# Orthogonalised plane waves: overlap matrix and secular equation

## 1. Conventions and premises

Hartree atomic units are used: $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, lengths in bohr, energies in hartree. One electron moves under the spin-independent Hamiltonian

$$\hat H=-\tfrac12\nabla^2+V(\mathbf r),$$

where $V$ is real, local and lattice periodic. The crystal has $N$ cells of volume $\Omega$ and periodic boundary conditions. Lattice vectors are $\mathbf R$, reciprocal lattice vectors $\mathbf G$. Operators carry a hat; matrices do not.

$\hat H$ commutes with the lattice translations, so each wave vector $\mathbf k$ is treated separately. In the space of Bloch functions of wave vector $\mathbf k$, the plane waves

$$\langle\mathbf r|\mathbf K\rangle=\frac{e^{i\mathbf K\cdot\mathbf r}}{\sqrt{N\Omega}},\qquad \mathbf K=\mathbf k+\mathbf G,$$

are orthonormal and complete. The Fourier coefficients of the potential are

$$V(\mathbf G)=\frac1\Omega\int_{\rm cell}V(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .$$

A plane wave is an eigenfunction of the kinetic energy. In the potential matrix element the integrand is periodic, so the $N$ cells contribute equally. Hence

$$\langle\mathbf K|\hat H|\mathbf K'\rangle=\tfrac12K^2\,\delta_{\mathbf K\mathbf K'}+V(\mathbf K-\mathbf K'),\tag{1}$$

with $\mathbf K-\mathbf K'=\mathbf G-\mathbf G'$.

**Premise A (core states).** There are $n_c$ known orthonormal Bloch states $|c\rangle$ at $\mathbf k$, and they are eigenstates of this same Hamiltonian:

$$\hat H|c\rangle=E_c|c\rangle,\qquad\langle c|c'\rangle=\delta_{cc'}.\tag{2}$$

**Premise B (ordering).** The remaining eigenvalues $\mathcal E_1\le\mathcal E_2\le\dots$ at $\mathbf k$ lie above every $E_c$. They are called valence levels, whether occupied or empty.

**Premise C (basis).** A finite set of $M$ vectors $\mathbf K$ is chosen. No nonzero combination of these $M$ plane waves lies in the space spanned by the core states.

A fourth premise, on the form of the core states, enters in Section 7.

## 2. The projector and the basis

Define

$$\hat P=\sum_c|c\rangle\langle c|,\qquad\hat Q=1-\hat P .$$

Both are Hermitian. Orthonormality of the core states gives

$$\hat P^2=\sum_{c,c'}|c\rangle\langle c|c'\rangle\langle c'|=\hat P,\qquad \hat Q^2=1-2\hat P+\hat P^2=\hat Q,\qquad \hat Q|c\rangle=0 .$$

Herring's orthogonalised plane wave (OPW) is a plane wave with its core components removed:

$$|{\rm OPW},\mathbf K\rangle=\hat Q|\mathbf K\rangle=|\mathbf K\rangle-\sum_c|c\rangle\langle c|\mathbf K\rangle .\tag{3}$$

It is not normalised. Three properties follow.

- Every term of (3) is a Bloch function of wave vector $\mathbf k$, so the OPW is one too.
- It is orthogonal to every core state: $\langle c|\hat Q|\mathbf K\rangle=0$.
- The full set of OPWs spans the valence states.

For the last property, take a valence eigenstate $|\psi\rangle$. By premise B its eigenvalue differs from each $E_c$, so it is orthogonal to each $|c\rangle$ and $|\psi\rangle=\hat Q|\psi\rangle$. Insert the complete set of plane waves to the right of $\hat Q$:

$$|\psi\rangle=\sum_{\mathbf K}\hat Q|\mathbf K\rangle\langle\mathbf K|\psi\rangle=\sum_{\mathbf K}\langle\mathbf K|\psi\rangle\,|{\rm OPW},\mathbf K\rangle .$$

## 3. Overlap matrix

Use $\hat Q^\dagger\hat Q=\hat Q^2=\hat Q$:

$$S(\mathbf K,\mathbf K')=\langle{\rm OPW},\mathbf K|{\rm OPW},\mathbf K'\rangle=\langle\mathbf K|\hat Q|\mathbf K'\rangle .$$

With $\hat Q=1-\hat P$ this is

$$\boxed{S(\mathbf K,\mathbf K')=\delta_{\mathbf K\mathbf K'}-\sum_c\langle\mathbf K|c\rangle\langle c|\mathbf K'\rangle}\tag{4}$$

This step uses the orthonormality in (2) and not the eigenvalue equation. In matrix form $S=1-BB^\dagger$, where $B$ is the $M\times n_c$ matrix with entries $B_{\mathbf Kc}=\langle\mathbf K|c\rangle$.

**Positivity.** For a column $x$ of coefficients put $|\phi\rangle=\sum_{\mathbf K}x_{\mathbf K}|\mathbf K\rangle$. Then

$$x^\dagger Sx=\|\hat Q\phi\|^2=x^\dagger x-\sum_c|\langle c|\phi\rangle|^2 .\tag{5}$$

The middle form vanishes when $\phi$ lies in the core space, which premise C excludes for $x\ne0$; otherwise it is positive. The last form is at most $x^\dagger x$. So $S$ is positive definite, with eigenvalues in $(0,1]$.

**Spectrum.** A column with $B^\dagger x=0$ has $Sx=x$. Since $B^\dagger$ has rank at most $n_c$, at most $n_c$ eigenvalues of $S$ differ from 1. To find them, let $B^\dagger By=\nu y$ with $\nu\neq0$. Then

$$S\,(By)=By-B(B^\dagger B)y=(1-\nu)\,By .$$

**Overcompleteness.** As the basis grows to include all $\mathbf G$, completeness of the plane waves gives

$$(B^\dagger B)_{cc'}=\sum_{\mathbf K}\langle c|\mathbf K\rangle\langle\mathbf K|c'\rangle\to\delta_{cc'} .$$

Every $\nu$ tends to 1, so $n_c$ eigenvalues of $S$ tend to zero. In the limit the OPWs obey $n_c$ linear relations:

$$\sum_{\mathbf K}\langle\mathbf K|c\rangle\,|{\rm OPW},\mathbf K\rangle=\hat Q|c\rangle=0 .$$

The infinite set is therefore linearly dependent, and premise C is a condition on the finite set.

## 4. Hamiltonian matrix

By (3), $H(\mathbf K,\mathbf K')=\langle\mathbf K|\hat Q\hat H\hat Q|\mathbf K'\rangle$. Expand the operator:

$$\hat Q\hat H\hat Q=\hat H-\hat P\hat H-\hat H\hat P+\hat P\hat H\hat P .\tag{6}$$

The eigenvalue equation in (2) gives $\hat H\hat P=\sum_cE_c|c\rangle\langle c|$. The $E_c$ are real, so the adjoint $\hat P\hat H$ is the same operator. Multiplying by $\hat P$ once more leaves it unchanged:

$$\hat H\hat P=\hat P\hat H=\hat P\hat H\hat P=\sum_cE_c|c\rangle\langle c| .$$

The three core terms of (6) carry the signs $-,-,+$, so one survives with a minus sign:

$$\hat Q\hat H\hat Q=\hat H-\sum_cE_c|c\rangle\langle c| .\tag{7}$$

Take plane-wave matrix elements and use (1):

$$\boxed{H(\mathbf K,\mathbf K')=\tfrac12K^2\delta_{\mathbf K\mathbf K'}+V(\mathbf K-\mathbf K')-\sum_cE_c\langle\mathbf K|c\rangle\langle c|\mathbf K'\rangle}\tag{8}$$

The matrix is Hermitian, because $V(-\mathbf G)=V(\mathbf G)^*$ for a real potential.

**Role of premise A.** Suppose the $|c\rangle$ are orthonormal but are not eigenstates. Choose them to diagonalise $\hat H$ within their own span, with $E_c=\langle c|\hat H|c\rangle$. Define the residuals

$$|\rho_c\rangle=(\hat H-E_c)|c\rangle,\qquad \hat P|\rho_c\rangle=0 .$$

Now $\hat H\hat P$ gains the term $\sum_c|\rho_c\rangle\langle c|$, $\hat P\hat H$ gains its adjoint, and $\hat P\hat H\hat P$ is unchanged. Equation (6) becomes

$$\hat Q\hat H\hat Q=\hat H-\sum_cE_c|c\rangle\langle c|-\sum_c\Big(|\rho_c\rangle\langle c|+|c\rangle\langle\rho_c|\Big).\tag{9}$$

Equation (4) still holds, but (8) then omits terms linear in the projections $\langle\mathbf K|\rho_c\rangle$.

## 5. Secular equation

Take the trial state

$$|\psi\rangle=\sum_{\mathbf K}x_{\mathbf K}\,|{\rm OPW},\mathbf K\rangle=\hat Q|\phi\rangle .$$

Its energy is the Rayleigh quotient

$$E[x]=\frac{\langle\psi|\hat H|\psi\rangle}{\langle\psi|\psi\rangle}=\frac{x^\dagger Hx}{x^\dagger Sx},$$

whose denominator is positive by (5). Varying the real and imaginary parts of $x_{\mathbf K}$ is equivalent to varying $x_{\mathbf K}$ and $x_{\mathbf K}^*$ independently. The quotient rule gives

$$\frac{\partial E}{\partial x_{\mathbf K}^*}=\frac{(Hx)_{\mathbf K}-E\,(Sx)_{\mathbf K}}{x^\dagger Sx}.$$

The derivative with respect to $x_{\mathbf K}$ is the complex conjugate of this. Stationarity thus requires

$$\sum_{\mathbf K'}\big[H(\mathbf K,\mathbf K')-E\,S(\mathbf K,\mathbf K')\big]x_{\mathbf K'}=0 .\tag{10}$$

A nonzero solution of this homogeneous system needs a vanishing determinant:

$$\boxed{\det(H-ES)=0}\tag{11}$$

From (4) and (8), the entries of the determinant are

$$(H-ES)(\mathbf K,\mathbf K')=\big(\tfrac12K^2-E\big)\delta_{\mathbf K\mathbf K'}+V(\mathbf K-\mathbf K')+\sum_c(E-E_c)\langle\mathbf K|c\rangle\langle c|\mathbf K'\rangle .\tag{12}$$

**The roots are real.** $S$ is positive definite, so $S^{-1/2}$ exists. With $y=S^{1/2}x$, equation (10) is the ordinary eigenvalue problem of the Hermitian matrix $S^{-1/2}HS^{-1/2}$. There are $M$ real roots $E_1\le\dots\le E_M$. The $y_i$ can be chosen orthonormal, and then

$$\langle\psi_i|\psi_j\rangle=x_i^\dagger Sx_j=y_i^\dagger y_j=\delta_{ij}.$$

**The roots are upper bounds.** Since $\hat H\hat P=\hat P\hat H$, the Hamiltonian maps the orthogonal complement of the core space into itself. Its eigenvalues there are the $\mathcal E_j$. By premise C the OPWs span an $M$-dimensional subspace of that complement. The min–max theorem for a self-adjoint operator bounded below then gives

$$E_j\ge\mathcal E_j,\qquad j=1,\dots,M .\tag{13}$$

By the same theorem, enlarging the basis cannot raise $E_j$. By premise B every root lies above every core level, so the lowest root of (11) approximates the lowest valence level.

**The zero of energy is common.** Adding a constant $C$ to $V(\mathbf r)$ adds $C$ to the coefficient $V(\mathbf G=0)$ and to every $E_c$. Equation (8) changes by $C(1-BB^\dagger)=CS$, and every root moves by $C$. The core energies and $V(\mathbf G=0)$ must therefore be referred to the same zero.

## 6. Pseudopotential form

Subtract $E\hat Q=E-E\hat P$ from (7):

$$\hat Q(\hat H-E)\hat Q=\hat H+\hat V_R(E)-E,\qquad \hat V_R(E)=\sum_c(E-E_c)|c\rangle\langle c| .\tag{14}$$

The plane-wave matrix of this operator is (12). Let $\psi$ be a valence eigenstate of energy $E$, and let $\phi$ be any function with $\hat Q\phi=\psi$. The left side of (14) annihilates $\phi$, so

$$\big[-\tfrac12\nabla^2+V+\hat V_R(E)\big]\phi=E\phi .$$

This is the Phillips–Kleinman equation, with pseudopotential $V+\hat V_R$ and pseudo-wavefunction $\phi$. Its properties follow from (14).

- $\hat V_R$ is nonlocal, being a sum of projectors, and is linear in $E$.
- It is repulsive at valence energies: $\langle\phi|\hat V_R|\phi\rangle=\sum_c(E-E_c)|\langle c|\phi\rangle|^2\ge0$ by premise B.
- Any combination of core states may be added to $\phi$, since $\hat Q|c\rangle=0$. This freedom is the linear dependence found in Section 3.
- The norms differ by the core weight: $\langle\psi|\psi\rangle=\langle\phi|\phi\rangle-\sum_c|\langle c|\phi\rangle|^2$.

## 7. Matrix elements for atomic cores

**Premise D (atomic cores).** The potential is a sum of spherical wells $v_\mu$ centred at $\mathbf R+\boldsymbol\tau_\mu$, where $\mu$ labels the atoms of a cell. The core states are Bloch sums of orthonormal atomic orbitals

$$\chi_{\mu nlm}(\mathbf r)=f_{\mu nl}(r)\,Y_{lm}(\hat{\mathbf r}),$$

with real radial functions and $\int_0^\infty f_{\mu nl}^2\,r^2dr=1$. Each core shell enters with all $2l+1$ values of $m$ and one energy $E_{\mu nl}$. Overlaps between orbitals on different sites are set to zero.

The Bloch sums

$$\langle\mathbf r|c\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_\mu)}\,\chi_{\mu nlm}(\mathbf r-\mathbf R-\boldsymbol\tau_\mu),\qquad c=(\mu,n,l,m),$$

are then orthonormal.

**Overlap with a plane wave.** In the term $\mathbf R$ substitute $\mathbf r=\mathbf R+\boldsymbol\tau_\mu+\mathbf r'$. The phases combine to $e^{-i\mathbf G\cdot(\mathbf R+\boldsymbol\tau_\mu)}=e^{-i\mathbf G\cdot\boldsymbol\tau_\mu}$. The $N$ terms are equal and cancel the two factors $N^{-1/2}$:

$$\langle\mathbf K|c\rangle=\frac{e^{-i\mathbf G\cdot\boldsymbol\tau_\mu}}{\sqrt\Omega}\int e^{-i\mathbf K\cdot\mathbf r'}\chi_{\mu nlm}(\mathbf r')\,d^3r' .$$

Insert the Rayleigh expansion, with spherical Bessel functions $j_l$:

$$e^{-i\mathbf K\cdot\mathbf r}=4\pi\sum_{l,m}(-i)^lj_l(Kr)\,Y_{lm}(\hat{\mathbf K})\,Y_{lm}^*(\hat{\mathbf r}).$$

Orthonormality of the spherical harmonics selects one term:

$$\langle\mathbf K|c\rangle=\frac{4\pi(-i)^l}{\sqrt\Omega}\,e^{-i\mathbf G\cdot\boldsymbol\tau_\mu}\,Y_{lm}(\hat{\mathbf K})\,I_{\mu nl}(K),\tag{15}$$

$$I_{\mu nl}(K)=\int_0^\infty j_l(Kr)\,f_{\mu nl}(r)\,r^2dr .$$

Because $j_l(0)=\delta_{l0}$, the plane wave $\mathbf K=0$ has no overlap with shells of $l>0$.

**Sum over a shell.** In $\langle\mathbf K|c\rangle\langle c|\mathbf K'\rangle$ the factor $(-i)^l$ meets its conjugate and drops out. Let $\theta$ be the angle between $\mathbf K$ and $\mathbf K'$, and $P_l$ the Legendre polynomial. The addition theorem reads

$$\sum_mY_{lm}(\hat{\mathbf K})\,Y_{lm}^*(\hat{\mathbf K}')=\frac{2l+1}{4\pi}P_l(\cos\theta).$$

It gives

$$\sum_m\langle\mathbf K|c\rangle\langle c|\mathbf K'\rangle=\frac{4\pi(2l+1)}{\Omega}\,e^{-i(\mathbf G-\mathbf G')\cdot\boldsymbol\tau_\mu}\,I_{\mu nl}(K)\,I_{\mu nl}(K')\,P_l(\cos\theta).\tag{16}$$

Summed over $\mu,n,l$, this is the core term of (4). Weighted with $E_{\mu nl}$, it is the core term of (8).

**Potential.** The cell integral of the periodic sum equals the integral of the wells of one cell over all space. The same shift of origin gives

$$V(\mathbf G)=\frac1\Omega\sum_\mu e^{-i\mathbf G\cdot\boldsymbol\tau_\mu}\,\tilde v_\mu(G),\qquad \tilde v_\mu(q)=4\pi\int_0^\infty j_0(qr)\,v_\mu(r)\,r^2dr .\tag{17}$$

Each atom thus enters the potential term and the core terms with the same phase factor.

**Range of validity.** Equations (4), (8) and (11) rest on premises A and C. The identification of the roots as upper bounds to the levels above the core uses B as well. Equations (15)–(17) use D.

## 8. Diamond structure at Γ: the 000 and 111 stars

The lattice is face-centred cubic with cube edge $a$, so $\Omega=a^3/4$. The volume per atom is $\Omega_a=a^3/8$. Put the origin at a bond centre, which is a centre of inversion. The two identical atoms sit at $\pm\boldsymbol\tau$, with $\boldsymbol\tau=\frac a8(1,1,1)$.

Reciprocal lattice vectors are $\mathbf G=g(n_1,n_2,n_3)$, with $g=2\pi/a$ and the integers all even or all odd. With $s=n_1+n_2+n_3$, one has $\mathbf G\cdot\boldsymbol\tau=\pi s/4$. The sum over the two atoms in (16) and (17) is $2\cos[\pi(s-s')/4]$.

At Γ, $\mathbf k=0$ and $\mathbf K=\mathbf G$. Define

$$A_{nl}(K)=\sqrt{\frac{4\pi(2l+1)}{\Omega_a}}\;I_{nl}(K),\qquad w_p=\frac{\tilde v(g\sqrt p)}{\Omega_a},\qquad p=\frac{|\mathbf G-\mathbf G'|^2}{g^2}.$$

Both matrices are real:

$$S(\mathbf G,\mathbf G')=\delta_{\mathbf G\mathbf G'}-\cos\frac{\pi(s-s')}4\sum_{nl}A_{nl}(G)A_{nl}(G')P_l(\cos\theta),$$

$$H(\mathbf G,\mathbf G')=\tfrac12G^2\delta_{\mathbf G\mathbf G'}+\cos\frac{\pi(s-s')}4\Big[w_p-\sum_{nl}E_{nl}A_{nl}(G)A_{nl}(G')P_l(\cos\theta)\Big].\tag{18}$$

Take the core shells 1s, 2s and 2p, so that $n_c=10$. The basis is $\mathbf G=0$ together with the eight vectors $g(\pm1,\pm1,\pm1)$, so that $M=9$. The eight have length $K_1=\sqrt3\,g$ and kinetic energy $T=\frac32g^2$. Abbreviate

$$\alpha_n=A_{n{\rm s}}(0),\qquad\beta_n=A_{n{\rm s}}(K_1),\qquad\gamma=A_{2{\rm p}}(K_1).$$

Sums over $n$ below run over 1s and 2s.

**Step 1: two tetrahedra.** The four vectors with $n_1n_2n_3=+1$ have $s=3,-1,-1,-1$. Their negatives have $s=-3,1,1,1$. Between the two sets, $s-s'$ is $\pm2$ or $\pm6$ and the cosine vanishes. Neither $H$ nor $S$ connects the two tetrahedra directly.

**Step 2: signs.** Put $\eta=\sqrt2\cos(\pi s/4)$, which is $-1$ for $s=\pm3$ and $+1$ for $s=\pm1$. Within a tetrahedron $s-s'$ is $0$ or $\pm4$, and the cosine equals $\eta\eta'$. Multiplying each of the eight OPWs by its $\eta$ removes these signs.

**Step 3: the block of one tetrahedron.** Two distinct vectors of a tetrahedron differ in two signs, so $p=8$ and $\cos\theta=-\frac13$. Each $4\times4$ block has one diagonal value $d$ and one off-diagonal value $o$:

$$d_S=1-\sum_n\beta_n^2-\gamma^2,\qquad o_S=-\sum_n\beta_n^2+\tfrac13\gamma^2,$$

$$d_H=T+w_0-\sum_nE_{n{\rm s}}\beta_n^2-E_{2{\rm p}}\gamma^2,\qquad o_H=w_8-\sum_nE_{n{\rm s}}\beta_n^2+\tfrac13E_{2{\rm p}}\gamma^2 .$$

Such a matrix has the eigenvalue $d+3o$ on the column $(1,1,1,1)$, the singlet. It has the eigenvalue $d-o$ on the three-dimensional space of columns with zero sum, the triplet. These columns do not depend on $d$ or $o$, so they diagonalise $H$ and $S$ together:

$$S_{\rm sg}=1-4\sum_n\beta_n^2,\qquad H_{\rm sg}=T+w_0+3w_8-4\sum_nE_{n{\rm s}}\beta_n^2,\tag{19}$$

$$S_{\rm tr}=1-\tfrac43\gamma^2,\qquad H_{\rm tr}=T+w_0-w_8-\tfrac43E_{2{\rm p}}\gamma^2 .\tag{20}$$

The 2p shell cancels from the singlet, and the s shells cancel from the triplet.

**Step 4: parity.** Inversion sends $\mathbf G$ to $-\mathbf G$. It exchanges the tetrahedra and preserves $\eta$. Sums and differences of corresponding states of the two tetrahedra are therefore even and odd. The even and odd singlets are labelled $\Gamma_1$ and $\Gamma_{2'}$. The even and odd triplets are labelled $\Gamma_{25'}$ and $\Gamma_{15}$.

**Step 5: coupling to $\mathbf G=0$.** Between $\mathbf G=0$ and a member of the star, $p=3$ and the cosine is $\eta/\sqrt2$. After the sign change of step 2, all eight elements are equal. So $\mathbf G=0$ couples to the even singlet $(1,\dots,1)/\sqrt8$ and to no column orthogonal to it. The coupling carries the factor $8/(\sqrt2\sqrt8)=2$:

$$S_{00}=1-\sum_n\alpha_n^2,\qquad H_{00}=w_0-\sum_nE_{n{\rm s}}\alpha_n^2,$$

$$S_{01}=-2\sum_n\alpha_n\beta_n,\qquad H_{01}=2w_3-2\sum_nE_{n{\rm s}}\alpha_n\beta_n .\tag{21}$$

**Step 6: factorisation.** The changes of basis were orthogonal, so they preserve the determinant:

$$\det(H-ES)=(H_{\rm tr}-ES_{\rm tr})^6\,(H_{\rm sg}-ES_{\rm sg})\,\big[(H_{00}-ES_{00})(H_{\rm sg}-ES_{\rm sg})-(H_{01}-ES_{01})^2\big].$$

The linear factors give

$$E(\Gamma_{2'})=\frac{H_{\rm sg}}{S_{\rm sg}},\qquad E(\Gamma_{25'})=E(\Gamma_{15})=\frac{H_{\rm tr}}{S_{\rm tr}} .\tag{22}$$

The bracket is $q_2E^2-q_1E+q_0$, with

$$q_2=S_{00}S_{\rm sg}-S_{01}^2,\qquad q_1=H_{00}S_{\rm sg}+H_{\rm sg}S_{00}-2H_{01}S_{01},\qquad q_0=H_{00}H_{\rm sg}-H_{01}^2 .$$

Its roots are

$$E_\pm(\Gamma_1)=\frac{q_1\pm\sqrt{q_1^2-4q_2q_0}}{2q_2}.\tag{23}$$

The two triplets coincide because of step 1. In this nine-function basis no choice of spherical well separates $\Gamma_{25'}$ from $\Gamma_{15}$.

## 9. Numerical illustration: a model of silicon

**Model.** Take the diamond structure with nuclear charge $Z$ = 14 and an assumed cube edge $a$ = 10.2 bohr. Each well is assumed to be a screened Coulomb potential, with an assumed screening constant $\lambda$ = 1.5 bohr$^{-1}$. Its transform follows from (17):

$$v(r)=-\frac{Z\,e^{-\lambda r}}{r},\qquad\tilde v(q)=-\frac{4\pi Z}{q}\int_0^\infty e^{-\lambda r}\sin qr\,dr=-\frac{4\pi Z}{q^2+\lambda^2}.$$

The zero of energy is the value of a single well at infinity. The geometry gives $\Omega_a$ = 132.7 bohr³ and $K_1$ = 1.067 bohr$^{-1}$. In hartree, $T$ = 0.569, $w_0$ = -0.589, $w_3$ = -0.391 and $w_8$ = -0.251.

**Core orbitals.** The radial functions $f_{nl}$ and energies $\epsilon_{nl}$ of one well are found by the Ritz method in the eight functions $r^{l+i}e^{-\zeta r}$, $i=0,\dots,7$. The exponent is $\zeta$ = 14 bohr$^{-1}$ for 1s and $\zeta$ = 6.5 bohr$^{-1}$ for 2s and 2p. All Ritz matrix elements follow from $\int_0^\infty r^me^{-br}dr=m!/b^{m+1}$. The 1s and 2p orbitals belong to the lowest roots of their problems, and 2s to the second root for $l=0$. Each $f_{nl}$ is taken positive near the origin.

The model takes the Bloch sums of these orbitals to satisfy premises A and D. Across a core, the potential of the other atoms is replaced by a constant $U$, the value that the four nearest wells have at the nucleus:

$$E_{nl}=\epsilon_{nl}+U,\qquad U=4v\big(\sqrt3\,a/4\big).$$

Here $U$ = -0.017 hartree. Quadrature of $I_{nl}$ then gives:

| Shell | $E_{nl}$ (hartree) | $A_{nl}(0)$ | $A_{nl}(K_1)$ |
|---|---|---|---|
| 1s | -78.60 | 0.0240 | 0.0237 |
| 2s | -9.07 | −0.163 | −0.143 |
| 2p | -8.32 | 0 | 0.0549 |

**Check of the orbitals.** For a single well, the projection $\langle\mathbf K|\rho_c\rangle$ that enters (9) is proportional to

$$\big(\tfrac12K^2-\epsilon_{nl}\big)I_{nl}(K)+\int_0^\infty j_l(Kr)\,v(r)\,f_{nl}(r)\,r^2dr .$$

Over the five nonzero overlaps in the table, this sum is at most a fraction 8 × 10⁻⁵ of its first term in magnitude. The 1s and 2s Ritz functions have a mutual overlap of magnitude 6 × 10⁻⁸.

**Blocks.** Equations (19)–(21) give:

| Element | $H$ (hartree) | $S$ |
|---|---|---|
| 00 | -0.304 | 0.9729 |
| 01 | -0.270 | -0.0478 |
| singlet | 0.150 | 0.9155 |
| triplet | 0.264 | 0.9960 |

The smallest eigenvalue of the $9\times9$ overlap matrix is 0.888. It is positive, so premise C holds.

**Levels.** The roots follow from (22) and (23). The column $E^{(0)}$ gives the roots for nine plain plane waves, obtained by setting every $A_{nl}$ to zero. All values belong to the model and to this basis.

| Level | Number of states | $E^{(0)}$ (hartree) | OPW root $E$ (hartree) | $E-E_-(\Gamma_1)$ (eV) |
|---|---|---|---|---|
| $\Gamma_1$, lower | 1 | -1.469 | -0.465 | 0 |
| $\Gamma_{2'}$ | 1 | -0.773 | 0.164 | 17.1 |
| $\Gamma_{25'}$ and $\Gamma_{15}$ | 6 | 0.231 | 0.265 | 19.9 |
| $\Gamma_1$, upper | 1 | 0.107 | 0.287 | 20.5 |

Orthogonalisation raises each level. For the one-dimensional blocks, (19), (20) and (22) rearrange to give the rise as the expectation value of $\hat V_R$:

$$E-E^{(0)}=4\sum_n(E-E_{n{\rm s}})\beta_n^2\quad\text{for }\Gamma_{2'},\qquad E-E^{(0)}=\tfrac43(E-E_{2{\rm p}})\gamma^2\quad\text{for the triplets}.$$

The $\Gamma_{2'}$ combination of plane waves has a core weight $1-S_{\rm sg}$ = 0.0845 and is raised by 25.5 eV. The triplets have the smaller core weight $1-S_{\rm tr}$ = 0.00402 and are raised by 0.9 eV.

The rise from $E^{(0)}$ to the OPW roots can be followed by multiplying the core sum in (12), the matrix of $\hat V_R$, by a factor $t$ that runs from 0 (plain plane waves) to 1 (OPWs). The figure shows the roots against $t$ in the same nine-function basis, with $a$ = 10.2 bohr and $\lambda$ = 1.5 bohr$^{-1}$ held fixed. The lower $\Gamma_1$ level and $\Gamma_{2'}$, repelled by the s shells, climb steeply, while the triplets, repelled by 2p alone, hardly move and are overtaken by the upper $\Gamma_1$ level.

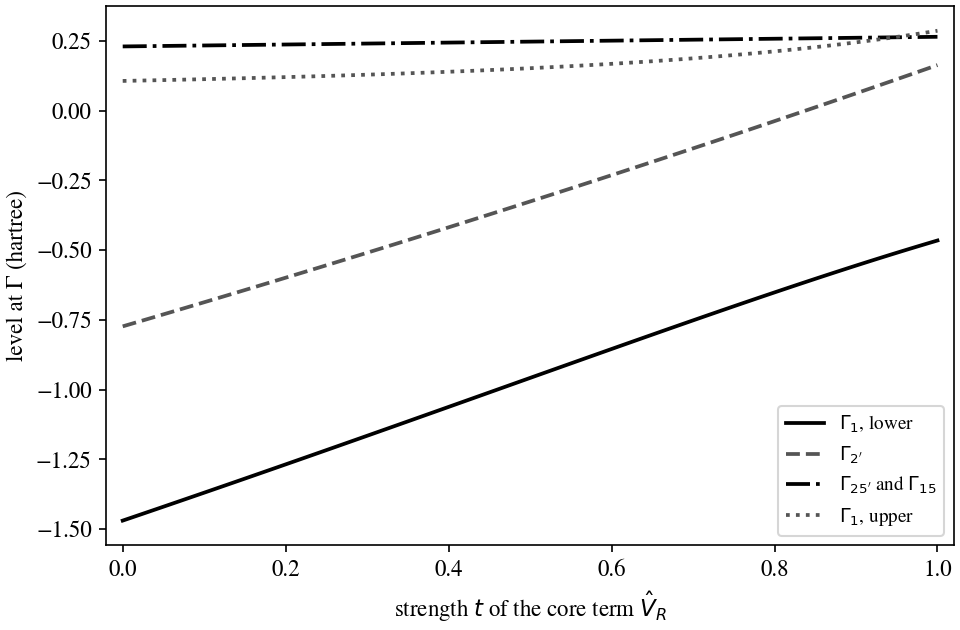

